## Two electrons in a circular dot: the mass of the relative coordinate

Two electrons of in-plane effective mass $m$ share one valley state of a circular dot, with no magnetic field and no spin-orbit coupling. The motion is two-dimensional, and the repulsion is an unscreened Coulomb interaction in a uniform medium of permittivity $\epsilon$. With $k=e^2/(4\pi\epsilon)$,

$$H=\sum_{i=1,2}\left(\frac{p_i^2}{2m}+\frac{1}{2}m\omega_0^2r_i^2\right)+\frac{k}{|\mathbf r_1-\mathbf r_2|}.$$

Sought at strong repulsion are the electron separation, the breathing frequency and the singlet-triplet gap $\Delta=E_T-E_S$.

The numbers below belong to a model of a shallow Si MOS dot with $\hbar\omega_0=$ 1 meV. It has an assumed mass of 0.2 free-electron masses. Its relative permittivity is taken to be 11.7, the compiled value for silicon at 300 K (Ioffe Institute). Image charges in the oxide and the gate are left out.

### A wrong attempt

**This derivation is wrong.** Let $\mathbf r=\mathbf r_1-\mathbf r_2$. The relative motion is that of a particle in the dot potential, plus the repulsion:

$$H_{\rm rel}=\frac{p^2}{2m}+\frac{1}{2}m\omega_0^2r^2+\frac{k}{r}.\qquad\text{(W)}$$

The minimum of the potential gives $r_w^3=k/(m\omega_0^2)$. The curvature there is $m\omega_0^2+2k/r_w^3=3m\omega_0^2$, so the breathing frequency is $\sqrt3\,\omega_0$. Rotation with angular momentum $\hbar l$ costs $\hbar^2l^2/(2mr_w^2)$, and the step from $l=0$ to $|l|=1$ gives

$$\Delta_w=\frac{\hbar^2}{2mr_w^2}.$$

For the model dot, $r_w=$ 36.1 nm and $\Delta_w=$ 0.146 meV.

### The symptom

Place the electrons at rest on opposite sides of the centre, each at distance $r_w/2$. The trap pulls each one inward with force $m\omega_0^2r_w/2$. The repulsion pushes it outward with force $k/r_w^2=m\omega_0^2r_w$, which is twice as large. The supposed equilibrium is therefore not an equilibrium.

The breathing frequency does not reveal the fault. If any mass $M$ stands in both the kinetic and the trap term, the curvature at the minimum is $3M\omega_0^2$, and $M$ cancels from the frequency.

### The faulty line

Line (W) assigns the single-electron mass $m$ to the relative coordinate. With $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, total momentum $\mathbf P$ and $\mathbf p=(\mathbf p_1-\mathbf p_2)/2$,

$$\frac{p_1^2+p_2^2}{2m}=\frac{P^2}{4m}+\frac{p^2}{m},\qquad r_1^2+r_2^2=2R^2+\frac{r^2}{2}.$$

The relative coordinate thus carries the reduced mass $\mu=m/2$ in both terms.

### The mended derivation

The relative Hamiltonian is

$$H_{\rm rel}=\frac{p^2}{m}+\frac{1}{4}m\omega_0^2r^2+\frac{k}{r}.$$

**Separation.** Setting the derivative of the potential to zero gives $m\omega_0^2r_0/2=k/r_0^2$, which is the force balance on each electron. Hence

$$r_0^3=\frac{2k}{m\omega_0^2}=\frac{2e^2}{4\pi\epsilon\,m\omega_0^2}.$$

The force balance on each electron is plotted against the separation $r$ for the model dot, with $\hbar\omega_0=$ 1 meV, a mass of 0.2 free-electron masses and a relative permittivity of 11.7. The inward trap force and the outward repulsion are equal where the curves cross, at $r_0=$ 45.4 nm. At the wrong separation $r_w=$ 36.1 nm the repulsion is still twice the trap force, so the electrons would be pushed apart.

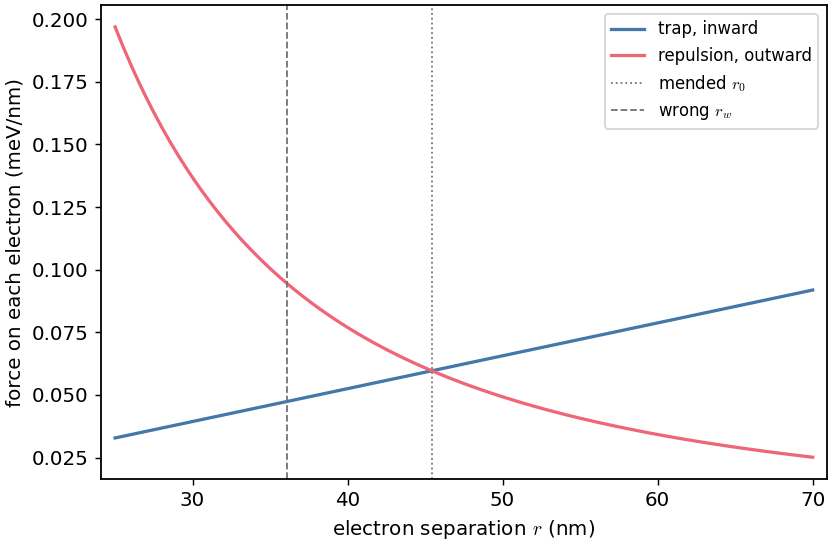

**Breathing mode.** The curvature at $r_0$ is $m\omega_0^2/2+2k/r_0^3=3m\omega_0^2/2$. Division by $\mu=m/2$ gives $\omega_b^2=3\omega_0^2$, so $\omega_b=\sqrt3\,\omega_0$.

**Rotor gap.** Exchange of the electrons sends $\mathbf r$ to $-\mathbf r$ and multiplies $e^{il\varphi}$ by $(-1)^l$. In a single valley state, even $l$ therefore goes with the spin singlet and odd $l$ with the triplet. The centre-of-mass state is unchanged by exchange and stays in its ground state for both lowest levels.

The radial Hamiltonians for $l=0$ and $|l|=1$ differ by $\hbar^2/(mr^2)$. In the harmonic ground state about $r_0$, the radial variance is $\sigma^2=\hbar/(2\mu\omega_b)$, so

$$\frac{\sigma^2}{r_0^2}=\frac{1}{\sqrt3\,s},\qquad s=\frac{m\omega_0r_0^2}{\hbar}.$$

Strong repulsion means $s\gg1$. The radial spread then vanishes relative to $r_0$, and $r$ may be replaced by $r_0$:

$$\Delta\to\frac{\hbar^2}{mr_0^2}.$$

### Size of the error

From $r_w^3=r_0^3/2$ it follows that

$$\frac{r_w}{r_0}=2^{-1/3},\qquad \frac{\Delta_w}{\hbar^2/(mr_0^2)}=\frac{1}{2}\,2^{2/3}=2^{-1/3}.$$

The smaller separation raises the rotor energy, but the doubled mass lowers it by more. Both results come out too small by 20.6 percent.

| Quantity | Wrong | Mended |
|---|---:|---:|
| Separation (nm) | 36.1 | 45.4 |
| Breathing quantum (meV) | 1.73 | 1.73 |
| Strong-repulsion gap (meV) | 0.146 | 0.185 |

The model dot has $s=$ 5.42, a finite value. Its gap without the limit follows from the radial equation with $x=r/r_0$ and energies $\varepsilon$ in units of $\hbar^2/(mr_0^2)$:

$$\left[-\frac{1}{x}\frac{d}{dx}x\frac{d}{dx}+\frac{l^2}{x^2}+s^2\left(\frac{x^2}{4}+\frac{1}{2x}\right)\right]f=\varepsilon f.$$

Numerical solution for $l=0$ and $|l|=1$ gives $\Delta=$ 0.199 meV. The mended limit lies closer to this value than the wrong one does.